# Transient-localisation mobility by two routes

## Definitions and claim

**Student:** If the frozen disorder of a molecular crystal localises a carrier, its spread is bounded and its diffusivity is zero. How can a mobility be built from that problem?

**Lecturer:** By adding a premise about the motion of the molecules, with one time constant $\tau$. First the conventions. The carriers are independent, have charge $e>0$ and obey Boltzmann statistics at temperature $T$, with $\beta=1/k_BT$. We follow one coordinate $x$. The mobility $\mu$ is the drift velocity per unit field, and the diffusivity $D$ is defined by a mean squared displacement that grows as $2Dt$ at long times.

Let $H_0$ be the Hamiltonian of one carrier in a large sample with open ends, whose molecules are frozen in thermally displaced positions. Its eigenstates $|n\rangle$ have energies $E_n$ and normalised weights $p_n\propto e^{-\beta E_n}$. Brackets denote the average with these weights. The velocity is $v=(i/\hbar)[H_0,x]$, and $\langle v^2\rangle$ is finite. The squared spread and the velocity correlation function of this frozen problem are

$$S_0(t)=\langle[x(t)-x(0)]^2\rangle,\qquad C_0(t)=\langle v(t)v(0)+v(0)v(t)\rangle. \tag{1}$$

The exponentially time-averaged squared spread is

$$L^2(\tau)=\frac1\tau\int_0^\infty e^{-t/\tau}S_0(t)\,dt. \tag{2}$$

The claim is that if the moving molecules turn $C_0$ into $C(t)=C_0(t)e^{-|t|/\tau}$, then

$$D=\frac{L^2(\tau)}{2\tau},\qquad \mu=\frac{e\,L^2(\tau)}{2k_BT\,\tau}. \tag{3}$$

**Student:** Your $C_0$ has no factor $1/2$, and you haven't shown that (2) converges.

**Lecturer:** The convention is $C_0(0)=2\langle v^2\rangle$. Write the displacement as the time integral of $v$. Equilibrium correlations depend on time differences alone, so

$$S_0(t)=\frac12\int_0^t\!\!\int_0^t C_0(t_1-t_2)\,dt_1dt_2=\int_0^t(t-s)\,C_0(s)\,ds. \tag{4}$$

Thus $S_0''=C_0$, with $S_0(0)=S_0'(0)=0$. The Cauchy–Schwarz inequality gives $|C_0(t)|\le C_0(0)$, hence $S_0\le\langle v^2\rangle t^2$, and (2) converges for every finite $\tau$.

## Route one: the Kubo formula in eigenstates

**Lecturer:** Start with the complete system, carrier plus moving molecules, in equilibrium. In this first step the states, weights and velocity belong to its Hamiltonian. A weak field $\mathcal E(t)$ adds the energy $-e\mathcal E x$. For a field varying as $e^{-i\omega t}$, Kubo's formula reads

$$\mu(\omega)=\int_0^\infty e^{i\omega t}\phi(t)\,dt,\qquad \phi(t)=\frac{ie}{\hbar}\langle[v(t),x(0)]\rangle. \tag{5}$$

**Student:** That is a commutator of velocity and position. Your premise concerns an anticommutator of two velocities.

**Lecturer:** Equilibrium connects them. Put $\omega_{nm}=(E_n-E_m)/\hbar$, so that $v_{nm}=i\omega_{nm}x_{nm}$, and insert a complete set of states in each function. The sine terms cancel on exchanging $m$ and $n$, leaving

$$\begin{aligned}\phi(t)&=\frac e\hbar\sum_{m,n}(p_m-p_n)\,\omega_{nm}|x_{nm}|^2\cos\omega_{nm}t,\\ C(t)&=\sum_{m,n}(p_m+p_n)\,\omega_{nm}^2|x_{nm}|^2\cos\omega_{nm}t.\end{aligned} \tag{6}$$

Boltzmann weights satisfy $p_m-p_n=(p_m+p_n)\tanh(\beta\hbar\omega_{nm}/2)$. Each spectral line of $\phi$ is therefore the same line of $C$ multiplied by $(e/\hbar\omega_{nm})\tanh(\beta\hbar\omega_{nm}/2)$, which is even in $\omega_{nm}$. A cosine transform selects the lines at $\omega_{nm}=\pm\omega$, so

$$\operatorname{Re}\mu(\omega)=\frac{e}{\hbar\omega}\tanh\frac{\beta\hbar\omega}{2}\int_0^\infty C(t)\cos\omega t\,dt. \tag{7}$$

Let the sample become infinite, and then let $\omega\to0$. For integrable $C$,

$$\mu=\frac{e}{2k_BT}\int_0^\infty C(t)\,dt. \tag{8}$$

**Student:** So far nothing is damped, and no length has appeared.

**Lecturer:** Now use the premise $C=C_0e^{-|t|/\tau}$. From here on the eigenstates are those of $H_0$, in which $C_0$ has the form of the second line of (6). Since $\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\tau/(1+\omega^2\tau^2)$,

$$\int_0^\infty C\,dt=\sum_{m,n}(p_m+p_n)|x_{nm}|^2\frac{\omega_{nm}^2\tau}{1+\omega_{nm}^2\tau^2}. \tag{9}$$

Compute the spread separately. The operator $x(t)-x(0)$ has matrix elements $x_{nm}(e^{i\omega_{nm}t}-1)$, with squared modulus $2|x_{nm}|^2(1-\cos\omega_{nm}t)$. Weight these with $p_m$ and symmetrise in $m$ and $n$:

$$S_0(t)=\sum_{m,n}(p_m+p_n)|x_{nm}|^2(1-\cos\omega_{nm}t). \tag{10}$$

The average (2) turns $1-\cos\omega t$ into $1-1/(1+\omega^2\tau^2)$, which gives

$$L^2(\tau)=\sum_{m,n}(p_m+p_n)|x_{nm}|^2\frac{\omega_{nm}^2\tau^2}{1+\omega_{nm}^2\tau^2}. \tag{11}$$

Term by term, (9) is $L^2/\tau$, and (8) becomes the mobility in (3). Relation (4) also holds between $C$ and the spread of the complete system. The slope of that spread therefore tends to $\int_0^\infty C\,dt$, so $2D=L^2/\tau$.

**Student:** Then the formula has to return zero when the molecules stop, and it has to survive the removal of the disorder.

**Lecturer:** It does both. If the frozen problem is localised, meaning $S_0\le\ell^2$ at all times for some length $\ell$ independent of sample size, then $L^2\le\ell^2$ and $D\le\ell^2/2\tau$. This vanishes as $\tau\to\infty$. For a free carrier of mass $m^*$ the velocity is conserved, so $S_0=\langle v^2\rangle t^2$ and $L^2=2\langle v^2\rangle\tau^2$. With $\langle v^2\rangle=k_BT/m^*$, equation (3) gives the Drude mobility $e\tau/m^*$.

## Route two: a random walk of coherent intervals

**Student:** The exponential could be a mere device for making an integral finite. Can you reach (3) from a process, without Kubo's formula or a correlation function?

**Lecturer:** Let the molecular motion act through random events that occur independently at the rate $\gamma=1/\tau$. The probability of no event during a time $s$ is $e^{-\gamma s}$, and the waiting time has the density $\gamma e^{-\gamma s}$. Between events the carrier evolves in a frozen sample, so an interval of length $s$ contributes a displacement with mean zero and mean square $S_0(s)$. At each event the carrier restarts in the equilibrium state of a freshly drawn frozen configuration. For given interval lengths, the displacements add as independent random variables, so their mean squares add.

**Student:** You could count $t/\tau$ intervals and assign $L^2$ to each. But the number of intervals fluctuates with their lengths, and the last one is unfinished.

**Lecturer:** Conditioning on the first event takes care of both objections. Let $M(t)$ be the mean squared displacement of this walk. Either no event occurs before $t$, or the first occurs at some $s<t$ and the process begins afresh with $t-s$ remaining:

$$M(t)=e^{-\gamma t}S_0(t)+\int_0^t\gamma e^{-\gamma s}\,[S_0(s)+M(t-s)]\,ds. \tag{12}$$

Denote Laplace transforms by $\tilde f(z)=\int_0^\infty e^{-zt}f(t)\,dt$. The exponential shifts the argument, the running integral divides by $z$, and the convolution becomes a product:

$$\tilde M(z)=\tilde S_0(z+\gamma)+\frac\gamma z\,\tilde S_0(z+\gamma)+\frac{\gamma}{z+\gamma}\,\tilde M(z).$$

Collecting $\tilde M$ on the left leaves it with the factor $z/(z+\gamma)$, while the right side is $\tilde S_0(z+\gamma)\,(z+\gamma)/z$. Hence

$$\tilde M(z)=\frac{(z+\gamma)^2}{z^2}\,\tilde S_0(z+\gamma). \tag{13}$$

Because $S_0$ grows no faster than $t^2$, the function $\tilde S_0(z+\gamma)$ is analytic for $\operatorname{Re}z>-\gamma$. The double pole at $z=0$ therefore governs long times, and $M(t)$ grows as $\gamma^2\tilde S_0(\gamma)\,t$. Definition (2) says $\tilde S_0(\gamma)=\tau L^2$. The slope is thus $L^2/\tau$, and $D=L^2/2\tau$.

**Student:** That is diffusion without a field. A mobility needs a force.

**Lecturer:** Apply a weak, slowly varying potential energy $U(x)$, and take the particle current at carrier density $\rho(x)$ to be the sum of local diffusion and drift:

$$j=-D\,\rho'-\frac\mu e\,\rho\,U'.$$

In equilibrium $j=0$ and $\rho\propto e^{-\beta U}$, so $\rho'=-\beta\rho U'$. The two terms cancel when $\mu=e\beta D$. With the walk's diffusivity this is $\mu=eL^2/(2k_BT\tau)$, which completes (3).

**Student:** Two different models might share a long-time slope by accident.

**Lecturer:** These share the whole time dependence of the spread. Equation (4) gives $\tilde C_0(z)=z^2\tilde S_0(z)$, so (13) reads $z^2\tilde M(z)=\tilde C_0(z+\gamma)$. Since $M(0)=M'(0)=0$, inversion yields

$$M''(t)=C_0(t)\,e^{-t/\tau}.$$

The damping that route one postulates is a consequence in route two, where it is the probability that no event separates the two velocities.

## What each route assumes

**Student:** Then list what went in, beginning with what the routes have in common.

**Lecturer:** Both take independent Boltzmann carriers, a weak field and a frozen problem in thermal equilibrium. Both describe all the molecular motion by a single $\tau$, the same for every state. Neither derives $\tau$, and neither needs $S_0$ to be bounded.

Route one assumes linear response of a complete system in equilibrium, which gives (7) and with it the Einstein relation. It needs no events, and through (7) it also fixes the absorption at finite frequency. Its model premise is that the damping acts on the symmetrised function $C$.

**Student:** Why not damp the response function $\phi$ instead? That looks like the same premise.

**Lecturer:** It is a different one. Multiply the frozen $\phi$ of (6) by $e^{-t/\tau}$ and insert it in (5) at $\omega=0$. With $y_{nm}=\beta\hbar\omega_{nm}/2$, the result is

$$\mu_\phi=\frac{e}{2k_BT\tau}\sum_{m,n}(p_m+p_n)|x_{nm}|^2\frac{\omega_{nm}^2\tau^2}{1+\omega_{nm}^2\tau^2}\,\frac{\tanh y_{nm}}{y_{nm}}. \tag{14}$$

As $\tanh y/y\le1$, we have $\mu_\phi\le\mu$. The two agree in the limit where every contributing line has $\hbar|\omega_{nm}|\ll k_BT$. Outside that limit, (3) rests on the choice of $C$.

**Student:** And route two escapes that choice?

**Lecturer:** It makes the choice by assigning the equilibrium spread $S_0$ to each interval. It further assumes that displacements from different intervals are uncorrelated, since otherwise cross terms would enter (12). It takes the Einstein relation from a static balance of local drift and diffusion. Finally, it assumes exponential waiting times. For independent waiting times with another density $w(s)$, of mean $\tau$ and finite variance, the renewal-reward theorem gives

$$D=\frac1{2\tau}\int_0^\infty w(s)\,S_0(s)\,ds.$$

Equally spaced events would give $S_0(\tau)/2\tau$. For a single spectral line with $\omega\tau=2\pi$ that vanishes, whereas (11) does not.

## Cooling a model crystal

**Student:** What does (3) predict for pentacene cooled from 300 K to 150 K?

**Lecturer:** A prediction needs $H_0$ and $\tau$. I take a model molecular stack with assumed parameters, so the numbers are the model's and not pentacene's. Its frozen problem consists of uncoupled pairs of neighbours, all with the same mean energy, and each event redraws the pairing so that the carrier can travel. A pair has sites at $\pm a/2$ from its centre, a transfer integral $J$ and a site-energy difference $\epsilon$:

$$H_0=\begin{pmatrix}\epsilon/2&-J\\-J&-\epsilon/2\end{pmatrix},\qquad \Delta=\sqrt{\epsilon^2+4J^2}.$$

Here $\Delta$ is the level splitting, and $|x_{12}|^2=a^2J^2/\Delta^2$. For one pair, (11) becomes

$$L_\epsilon^2=\frac{2a^2J^2\tau^2}{\hbar^2+\Delta^2\tau^2}.$$

Let $\epsilon$ be Gaussian with mean zero and variance $\sigma^2$. The carrier occupies a pair in proportion to its partition function $2\cosh(\beta\Delta/2)$, so $L^2$ is the average of $L_\epsilon^2$ with the normalised weight proportional to $e^{-\epsilon^2/2\sigma^2}\cosh(\beta\Delta/2)$.

Assume $a$ = 0.5 nm, $J$ = 50 meV and $\tau$ = 100 fs at both temperatures. Assume also $\sigma$ = 50 meV at 300 K and $\sigma^2\propto T$, as equipartition gives when $\epsilon$ is linear in a classical harmonic displacement. Equations (3) and (14) then give:

| $T$ (K) | $\sigma$ (meV) | $L$ (nm) | $D$ (cm²/s) | $\mu$ (cm²/(V s)) | $\mu_\phi$ (cm²/(V s)) |
|---|---|---|---|---|---|
| 300 | 50 | 0.314 | 0.00492 | 0.190 | 0.0867 |
| 150 | 35.4 | 0.327 | 0.00536 | 0.415 | 0.100 |

**Student:** The mobility rises on cooling, although every frozen eigenstate is confined to two molecules.

**Lecturer:** It rises by a factor of 2.18. At fixed $\tau$, equation (3) makes $\mu$ proportional to $L^2/T$. The factor $1/T$ contributes 2.0, and $L^2$ grows by a net factor of 1.09. Damping $\phi$ instead gives the smaller ratio 1.16, so the size of the rise depends on which function is damped. With either premise, this model has a mobility that grows on cooling without any extended state in its frozen problem.

How much does the choice of the damped function matter as the crystal cools? The plot shows $\mu$ from (3) and $\mu_\phi$ from (14) against temperature, at fixed $a$ = 0.5 nm, $J$ = 50 meV and $\tau$ = 100 fs, with $\sigma^2\propto T$ and $\sigma$ = 50 meV at 300 K. The gap widens on cooling: $\mu$ climbs a little faster than $1/T$, while $\mu_\phi$ rises only slowly, because the factor $\tanh y/y$ in (14) cancels most of the $1/T$ when the level splitting is well above $k_BT$.

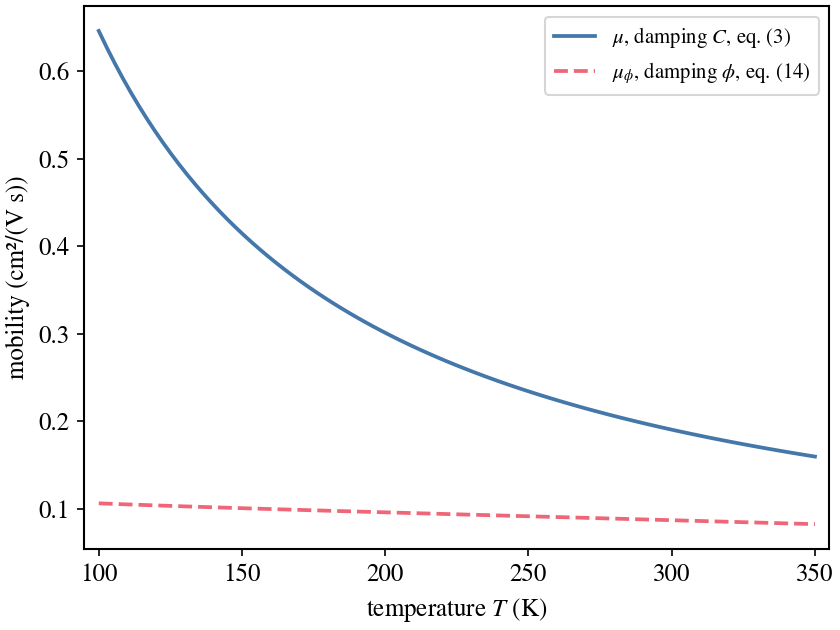

